\section*{Margin comments on the Matthews--Blakeslee critical thickness}

A film of thickness $h$ on a thick, unstrained substrate has the misfit $f=(a_{\rm f}-a_{\rm s})/a_{\rm f}>0$, where $a_{\rm f}$ and $a_{\rm s}$ are the stress-free lattice constants of film and substrate. Strains and stresses are counted positive in compression, so that the coherent film has strain $f$ along both in-plane axes. Film and substrate are isotropic, with the same shear modulus $G$ and Poisson ratio $\nu$, where $0<\nu<1/2$. The critical thickness obeys
\begin{equation}
h_c=\frac{b\,(1-\nu\cos^2\alpha)}{8\pi f(1+\nu)\cos\lambda}\left[\ln\frac{h_c}{b}+1\right].
\label{eq:mb}
\end{equation}
Here $b$ is the length of the Burgers vector and $\alpha$ its angle to the misfit dislocation line. The angle $\lambda$ lies between the Burgers vector and the direction $\mathbf p$, which is in the interface and perpendicular to the line.

\paragraph{At $\cos\lambda$: where did the tilt of the glide plane go?}
A threading dislocation crosses the film on a glide plane inclined at an angle $\theta$ to the interface. This plane contains the misfit line, so its normal has no component along the line. The in-plane stress $\sigma$ along $\mathbf p$ therefore produces a traction $\sigma\sin\theta$ along $\mathbf p$, and the work per swept area is $\sigma b\sin\theta\cos\lambda$. Per unit advance the thread sweeps the area $h/\sin\theta$. The tilt cancels:
\begin{equation}
F=\sigma h b\cos\lambda .
\label{eq:force}
\end{equation}

\paragraph{At $1-\nu\cos^2\alpha$: two line energies in one.}
The advancing thread leaves misfit line behind it. The screw part $b\cos\alpha$ and the edge part $b\sin\alpha$ contribute separately to the energy per length:
\begin{equation}
\frac{Gb^2}{4\pi}\left[\cos^2\alpha+\frac{\sin^2\alpha}{1-\nu}\right]
=\frac{Gb^2(1-\nu\cos^2\alpha)}{4\pi(1-\nu)} .
\end{equation}
This prefactor multiplies $\ln(R/r_0)$. The convention here is an outer cutoff $R=h$ and a core cutoff $r_0=b/{\rm e}$, which is the origin of the $+1$:
\begin{equation}
T(h)=\frac{Gb^2(1-\nu\cos^2\alpha)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right].
\label{eq:T}
\end{equation}

\paragraph{At ``equilibrium'': two variables are enough.}
Let two perpendicular arrays of misfit lines have lengths $n_1,n_2\ge0$ per interface area, and let array $i$ relieve the strain along axis $i$:
\begin{equation}
\varepsilon_i=f-n_i b\cos\lambda .
\end{equation}
Screw and tilt components are taken to alternate in sign, so that they leave no mean strain. The lines interact through the mean film strain alone. The energy per area is then
\begin{equation}
E=\frac{Gh}{1-\nu}\left(\varepsilon_1^2+\varepsilon_2^2+2\nu\varepsilon_1\varepsilon_2\right)
+\frac{T(h)}{b\cos\lambda}\left(2f-\varepsilon_1-\varepsilon_2\right).
\label{eq:E}
\end{equation}
Setting both derivatives to zero gives
\begin{equation}
\begin{pmatrix}1&\nu\\ \nu&1\end{pmatrix}
\begin{pmatrix}\varepsilon_1\\ \varepsilon_2\end{pmatrix}
=\frac{(1-\nu)\,T(h)}{2Ghb\cos\lambda}\begin{pmatrix}1\\1\end{pmatrix}.
\end{equation}
The matrix has eigenvalues $1\pm\nu>0$, so $E$ is convex and the solution is unique: $\varepsilon_1=\varepsilon_2=\varepsilon^*$ with
\begin{equation}
\varepsilon^*(h)=\frac{b\,(1-\nu\cos^2\alpha)}{8\pi h(1+\nu)\cos\lambda}\left[\ln\frac hb+1\right].
\label{eq:eps}
\end{equation}

\paragraph{At ``above $h_c$'': the bound $n_i\ge0$ makes the threshold.}
At the coherent corner $\varepsilon_1=\varepsilon_2=f$ the slope is
\begin{equation}
\frac{\partial E}{\partial\varepsilon_i}=\frac{2Gh(1+\nu)}{1-\nu}\,(f-\varepsilon^*).
\end{equation}
If $\varepsilon^*\ge f$, lowering either strain does not lower $E$ to first order, and by convexity the coherent film is the minimum. If $\varepsilon^*<f$, the minimum is at $\varepsilon^*$. For $h>b$ the function $\varepsilon^*(h)$ decreases, because $(\ln x+1)/x$ has the derivative $-\ln x/x^2$. The crossing $\varepsilon^*(h_c)=f$ is equation~\eqref{eq:mb}.

\paragraph{At the force balance: why it agrees with the minimum.}
The film stress is $\sigma_1=2G(\varepsilon_1+\nu\varepsilon_2)/(1-\nu)$, and likewise for axis 2. Differentiating \eqref{eq:E} with respect to line length gives
\begin{equation}
-\frac{\partial E}{\partial n_i}=\sigma_i h b\cos\lambda-T(h).
\end{equation}
This is the glide force \eqref{eq:force} minus the line tension. Above $h_c$, the two-variable minimum is the state in which this balance holds for the threads of both arrays; at $h_c$ the coherent film satisfies it for both.

\paragraph{At ``two arrays'': what if one is missing?}
Keep $\varepsilon_2=f$ and minimise over $\varepsilon_1$ for $h>h_c$:
\begin{equation}
\varepsilon_1=(1+\nu)\varepsilon^*-\nu f .
\label{eq:one}
\end{equation}
This equals $f$ when $\varepsilon^*=f$, so one array has the same critical thickness as two. Above $h_c$ it lies below $\varepsilon^*$, since the unrelieved strain $\varepsilon_2=f>\varepsilon^*$ raises $\sigma_1$ through the term $\nu\varepsilon_2$, and $\varepsilon_1$ must fall further before $\sigma_1hb\cos\lambda$ balances $T(h)$. The energies gained relative to the coherent film are
\begin{equation}
\Delta E_2=\frac{2Gh(1+\nu)}{1-\nu}(f-\varepsilon^*)^2,\qquad
\Delta E_1=\frac{1+\nu}{2}\,\Delta E_2 .
\end{equation}

\paragraph{At $h_c$ on both sides: which root?}
Write $x=h_c/b$ and
\begin{equation}
A=\frac{1-\nu\cos^2\alpha}{8\pi f(1+\nu)\cos\lambda},\qquad x=A(\ln x+1).
\end{equation}
For $A>1$ the difference $g(x)=x-A(\ln x+1)$ has its minimum $-A\ln A<0$ at $x=A$. It is positive at $x=1/{\rm e}$ and negative at $x=1$. One root therefore lies below $x=1$, where the film would be thinner than $b$, and the other lies above $A$. The second is the critical thickness:
\begin{equation}
h_c=-A\,b\,W_{-1}\!\left(-\frac{1}{{\rm e}A}\right),
\end{equation}
where $W_{-1}$ is the lower real branch of the Lambert function, defined by $W{\rm e}^{W}=z$ and $W\le-1$. By hand, iterate $x\to A(\ln x+1)$ from $x=A$. The map is increasing and its first step goes up, so the sequence rises to the nearest fixed point above, which is this root.

\paragraph{At the numbers: a model film on (001).}
Take a model of In$_x$Ga$_{1-x}$As on GaAs(001) with $x=$ 0.2. (This $x$ is the composition.) The misfit is assumed to be $f=kx$ with an assumed $k=$ 0.07, which gives $f=$ 1.40\%. Also assumed are $b=$ 0.4 nm, $\nu=$ 0.3 and slip with $\mathbf b\parallel[101]$ on $(1\bar1\bar1)$. The misfit line then runs along $[110]$ and $\mathbf p$ along $[1\bar10]$, so scalar products give $\cos\alpha=\cos\lambda=1/2$.

These values yield $A=$ 4.04 and
\begin{equation}
h_c=\text{6.00}\ \text{nm}.
\end{equation}
The rejected root would be 0.163 nm. The iteration starts at 1.62 nm, and its first step reaches 3.88 nm.

At $h=$ 4 nm equation~\eqref{eq:eps} gives $\varepsilon^*=$ 1.87\%, which exceeds $f$, so the film stays coherent. At $h=$ 20 nm the results are:

\begin{center}
\begin{tabular}{lcc}
 & two arrays & one array\\
\hline
strain along axis 1 (\%) & 0.556 & 0.303\\
strain along axis 2 (\%) & 0.556 & 1.40\\
line spacing $1/n_1$ (nm) & 23.7 & 18.2\\
energy gain$/\Delta E_2$ & 1 & 0.650
\end{tabular}
\end{center}

The two-array column is equation~\eqref{eq:mb} with $f$ replaced by $\varepsilon^*$ and $h_c$ by $h$. The one-array column shares its threshold but follows \eqref{eq:one} instead. The shear modulus enters neither strain, because film energy and line energy are both proportional to $G$.

The plot below shows the energy-minimising strain $\varepsilon_1$ against the film thickness $h$ for two arrays and for one, with $f=$ 1.40\%, $b=$ 0.4 nm, $\nu=$ 0.3 and $\cos\alpha=\cos\lambda=1/2$ held fixed. Both curves stay at the misfit up to the same $h_c$; beyond it they separate, and the single array leaves the smaller strain along its own axis.

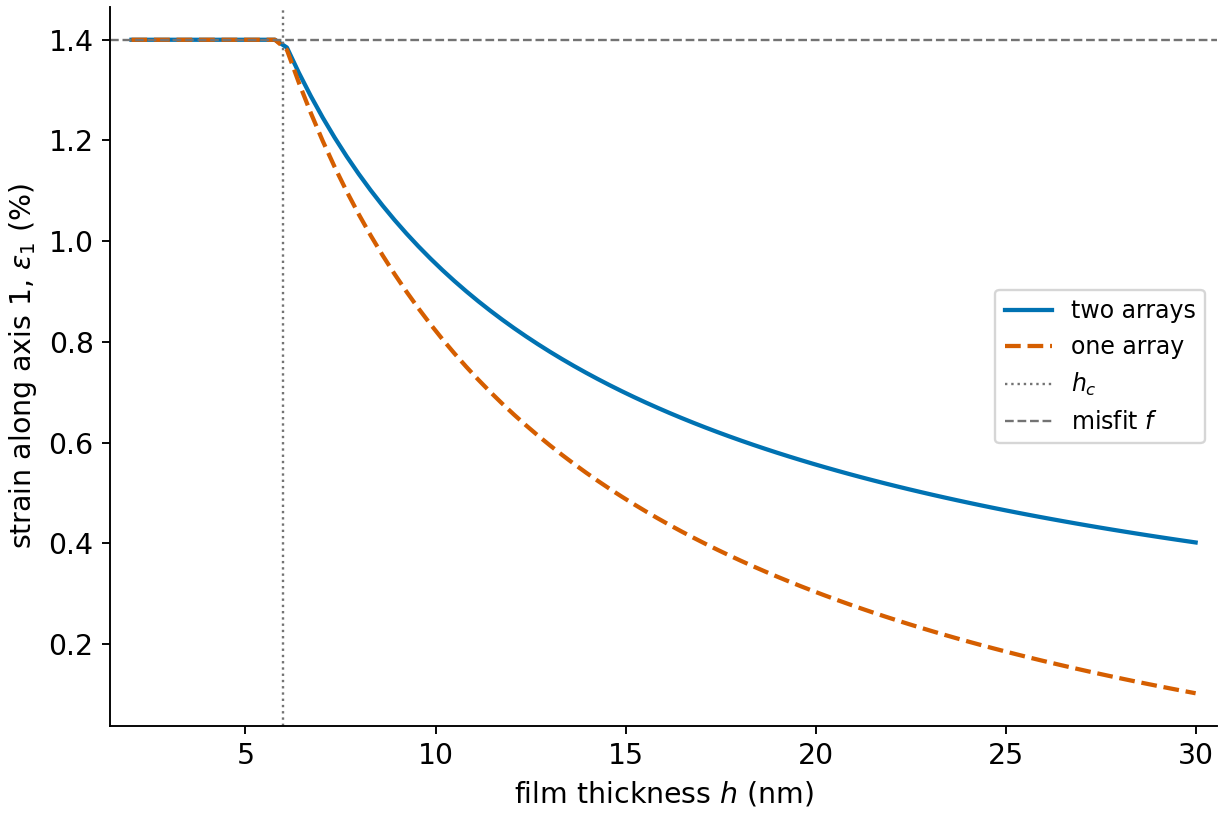

